\section*{Supply energy of half-$V_{DD}$ and full-$V_{DD}$ bitline precharge}

\textbf{Student:} Two DRAM bitlines end at opposite rails after sensing, whatever the precharge level. Why should precharging to $V_{DD}/2$ take less energy than precharging to $V_{DD}$?

\textbf{Lecturer:} Because the supply pays for the charge it delivers, and a line can also get charge from its partner. Let us fix the premises before counting.
\begin{itemize}
\item Each bitline is a constant capacitance $C$ to ground. The two lines are not coupled to each other.
\item The cell is a capacitance $C_s$ with its other plate grounded. It stores either $V_{DD}$ or $0$.
\item The supply has constant voltage $V_{DD}$, and every charge it delivers leaves it at that voltage.
\item Each phase lasts until the voltages settle. In sensing, one line ends at $V_{DD}$ and the other at $0$. A rising line is connected to the supply, a falling line to ground. There is no leakage and no direct current from supply to ground.
\item The cell is disconnected after sensing and before precharge. The energy for driving the gates of the switches is not counted.
\end{itemize}
One cycle runs from a precharged pair, through cell access and sensing, back to a precharged pair. If the supply delivers current $i(t)$ and total charge $Q$ in that cycle, its energy is
\begin{equation}
E=\int V_{DD}\,i(t)\,dt=V_{DD}\,Q .
\label{eq:supply}
\end{equation}
The constant voltage comes out of the integral, so we need to count charge and nothing else.

\textbf{Student:} Shouldn't charging a capacitor cost $\tfrac12 CV_{DD}^2$?

\textbf{Lecturer:} That is the energy stored on a line charged from $0$ to $V_{DD}$. The supply delivers $Q=CV_{DD}$, hence $CV_{DD}^2$ by \eqref{eq:supply}. The other half becomes heat in the switch. We are counting supply energy.

\textbf{Student:} Fine. Start with half-$V_{DD}$ precharge. Who supplies the half level?

\textbf{Lecturer:} The lines themselves. After sensing they hold charges $CV_{DD}$ and $0$. Disconnect them from both rails and join them through a switch. Their total charge is conserved, and they settle at a common voltage $V_{eq}$:
\begin{equation}
2C\,V_{eq}=C\,V_{DD}+0
\quad\Longrightarrow\quad
V_{eq}=\frac{V_{DD}}{2}.
\label{eq:equalise}
\end{equation}
The supply is disconnected during this step, so it delivers no charge.

\textbf{Student:} Then the next sensing step lifts one line from $V_{DD}/2$ to $V_{DD}$. But you have ignored the cell. Once it is connected, its line is no longer at $V_{DD}/2$.

\textbf{Lecturer:} Let us include it. Suppose the cell stores $V_{DD}$. Charge conservation on line and cell gives the voltage $v_1$ before the latch acts:
\begin{equation}
(C+C_s)\,v_1=\frac{C V_{DD}}{2}+C_sV_{DD}.
\label{eq:share}
\end{equation}
This $v_1$ lies above $V_{DD}/2$, so the latch raises this line, with the cell attached, to $V_{DD}$. The supply delivers
\begin{equation}
Q=(C+C_s)(V_{DD}-v_1)
=(C+C_s)V_{DD}-\frac{CV_{DD}}{2}-C_sV_{DD}
=\frac{CV_{DD}}{2}.
\label{eq:one}
\end{equation}
The cell capacitance cancels: the cell gave charge to the line and gets the same amount back.

\textbf{Student:} And a stored zero?

\textbf{Lecturer:} Then the cell pulls its line below $V_{DD}/2$, and the latch takes that line to ground. The reference line, with no cell attached, rises from $V_{DD}/2$ to $V_{DD}$ and takes $C(V_{DD}-V_{DD}/2)=CV_{DD}/2$. Both data values need the same charge. Since equalisation adds none,
\begin{equation}
E_{1/2}=V_{DD}\,\frac{CV_{DD}}{2}=\frac{1}{2}\,C V_{DD}^2 .
\label{eq:half}
\end{equation}

\textbf{Student:} Now full-$V_{DD}$ precharge. Both lines start at $V_{DD}$. If the cell also stores $V_{DD}$, there is no signal at all.

\textbf{Lecturer:} So we need one more premise: the latch has a built-in offset, smaller than the signal of a stored zero, that sends the reference line low when the two inputs are equal. The offset itself moves no charge. With a stored zero, the cell's line drops and is taken to ground. In either case one line stays at $V_{DD}$ and the other ends at $0$, so sensing draws nothing from the supply. Precharge must then lift the low line through the whole swing:
\begin{equation}
Q=C(V_{DD}-0)=CV_{DD},
\qquad
E_{1}=C V_{DD}^2 .
\label{eq:full}
\end{equation}

\textbf{Student:} That's unfair. You let the first scheme equalise and not the second.

\textbf{Lecturer:} Then let the second equalise too. By \eqref{eq:equalise} both lines reach $V_{DD}/2$ for free, but now both must be lifted to $V_{DD}$. The charge is $2C(V_{DD}-V_{DD}/2)=CV_{DD}$, as before. The energy in \eqref{eq:full} stands.

\textbf{Student:} So is it the half level that saves energy, or the equalisation?

\textbf{Lecturer:} Let the precharge level be $pV_{DD}$ with $0\le p\le 1$, and let the latch resolve the data correctly at each $p$. Replacing $V_{DD}/2$ by $pV_{DD}$ in \eqref{eq:share} and \eqref{eq:one} gives a sensing charge $(1-p)CV_{DD}$. The reference line takes the same charge when the cell stores zero.

First, omit equalisation. The low line is raised from $0$ to $pV_{DD}$ through a series regulator fed by $V_{DD}$, and the high line is lowered to $pV_{DD}$ through ground. Precharge then draws $pCV_{DD}$, and
\begin{equation}
E_{\text{no eq}}(p)=\bigl[(1-p)+p\bigr]CV_{DD}^2=CV_{DD}^2 .
\label{eq:noeq}
\end{equation}

\textbf{Student:} The level drops out! A half-level regulator without equalisation saves nothing.

\textbf{Lecturer:} Right. Now equalise first, then adjust both lines together. For $p\ge\tfrac12$ the supply must add $2C(p-\tfrac12)V_{DD}$. For $p\le\tfrac12$ the lines are lowered through ground and the supply adds nothing. With the sensing charge included,
\begin{equation}
E_{\text{eq}}(p)=
\begin{cases}
\bigl[(1-p)+(2p-1)\bigr]CV_{DD}^2=p\,CV_{DD}^2, & p\ge\tfrac12,\\[2pt]
(1-p)\,CV_{DD}^2, & p\le\tfrac12 .
\end{cases}
\label{eq:general}
\end{equation}
In both cases the factor is the larger of $p$ and $1-p$. These two numbers have mean $\tfrac12$, so the larger is at least $\tfrac12$, with equality when $p=1-p$. Within this family of schemes the minimum is therefore at $p=\tfrac12$. Setting $p=\tfrac12$ and $p=1$ recovers \eqref{eq:half} and \eqref{eq:full}.

The precharge level $p$ runs from $\tfrac12$ to $1$ in the plot, which shows the supply energy per cycle in units of $CV_{DD}^2$, with $C$ and $V_{DD}$ held fixed. Without equalisation the energy stays the same at every level. With equalisation it falls in a straight line as the level is lowered from $V_{DD}$, and at $V_{DD}/2$ it is half as large.

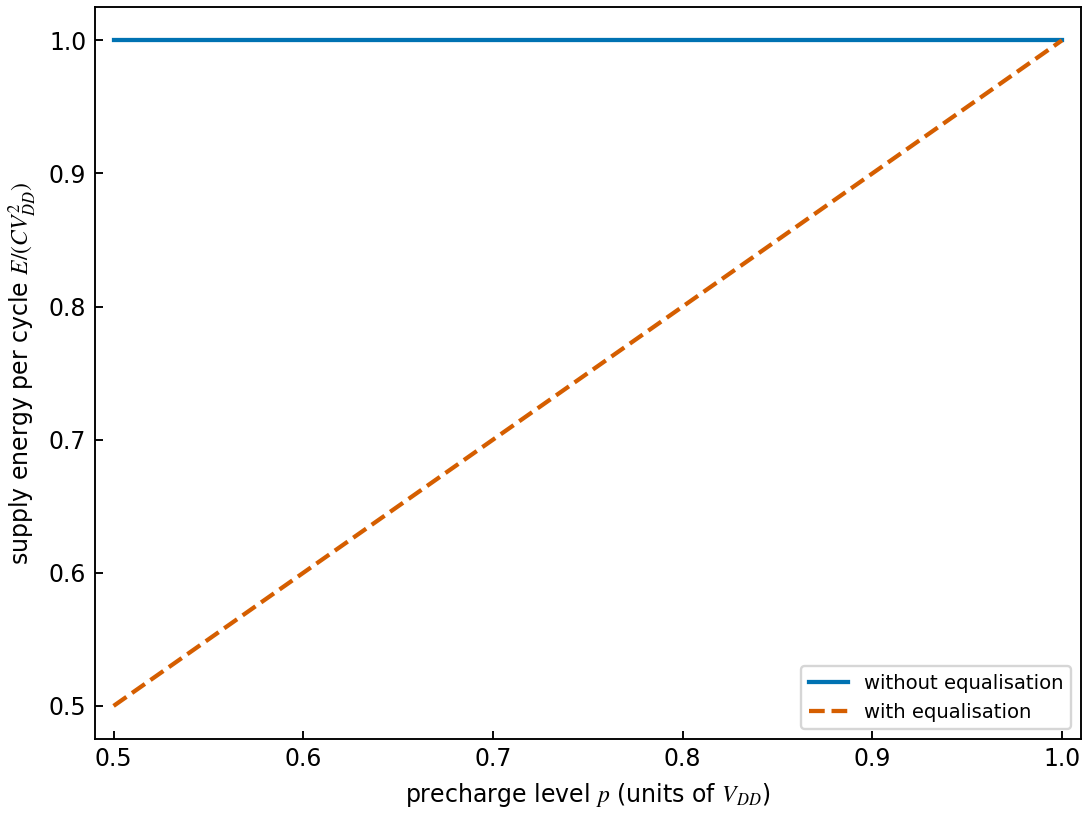

\textbf{Student:} One last objection. Equalisation is not free: current flows through a resistive switch and heats it. Where is that heat in your account?

\textbf{Lecturer:} It is paid for during sensing. Take $C_s=0$ for this audit, and let the switch have resistance $r$. The voltage difference $D$ between the lines drives a current $D/r$, which lowers one line and raises the other:
\begin{equation}
\frac{dD}{dt}=-\frac{2D}{rC},
\qquad D(0)=V_{DD}
\quad\Longrightarrow\quad
D(t)=V_{DD}\,e^{-2t/(rC)} .
\end{equation}
The heat in the switch is
\begin{equation}
\int_0^\infty\frac{D^2}{r}\,dt
=\frac{V_{DD}^2}{r}\cdot\frac{rC}{4}
=\frac14\,CV_{DD}^2 ,
\label{eq:heat}
\end{equation}
independent of $r$. Before sensing, the pair stores $2\cdot\tfrac12C(V_{DD}/2)^2=\tfrac14CV_{DD}^2$. After sensing it stores $\tfrac12CV_{DD}^2$. The supply delivered $\tfrac12CV_{DD}^2$ in between, so sensing produces heat
\begin{equation}
\frac12CV_{DD}^2-\left(\frac12-\frac14\right)CV_{DD}^2=\frac14CV_{DD}^2 .
\end{equation}
The two heats add up to $\tfrac12CV_{DD}^2$, which is the supply energy in \eqref{eq:half}.

\textbf{Student:} And for full-$V_{DD}$ precharge?

\textbf{Lecturer:} Discharging the low line turns its stored $\tfrac12CV_{DD}^2$ into heat. Recharging it takes $CV_{DD}^2$ from the supply, stores half and turns half into heat. The total heat is $CV_{DD}^2$, in agreement with \eqref{eq:full}. The saving per pair and cycle is
\begin{equation}
\Delta E=E_1-E_{1/2}=\frac12\,CV_{DD}^2,
\qquad
\frac{\Delta E}{E_1}=\frac12 .
\label{eq:saving}
\end{equation}

\textbf{Student:} Put numbers in, for a 5~V DRAM with 300~fF per bitline.

\textbf{Lecturer:} Equation \eqref{eq:half} gives 3.75~pJ per pair and cycle, and \eqref{eq:full} gives 7.50~pJ. The saving is 3.75~pJ. For a model array, take an assumed 1024 pairs sensed together and an assumed cycle time of 200~ns. Multiplying each energy by the number of pairs and dividing by the cycle time gives an average supply power of 19.2~mW with half-$V_{DD}$ precharge and 38.4~mW with full-$V_{DD}$ precharge. Half-$V_{DD}$ precharge by equalisation thus saves this model array 19.2~mW compared with full-$V_{DD}$ precharge.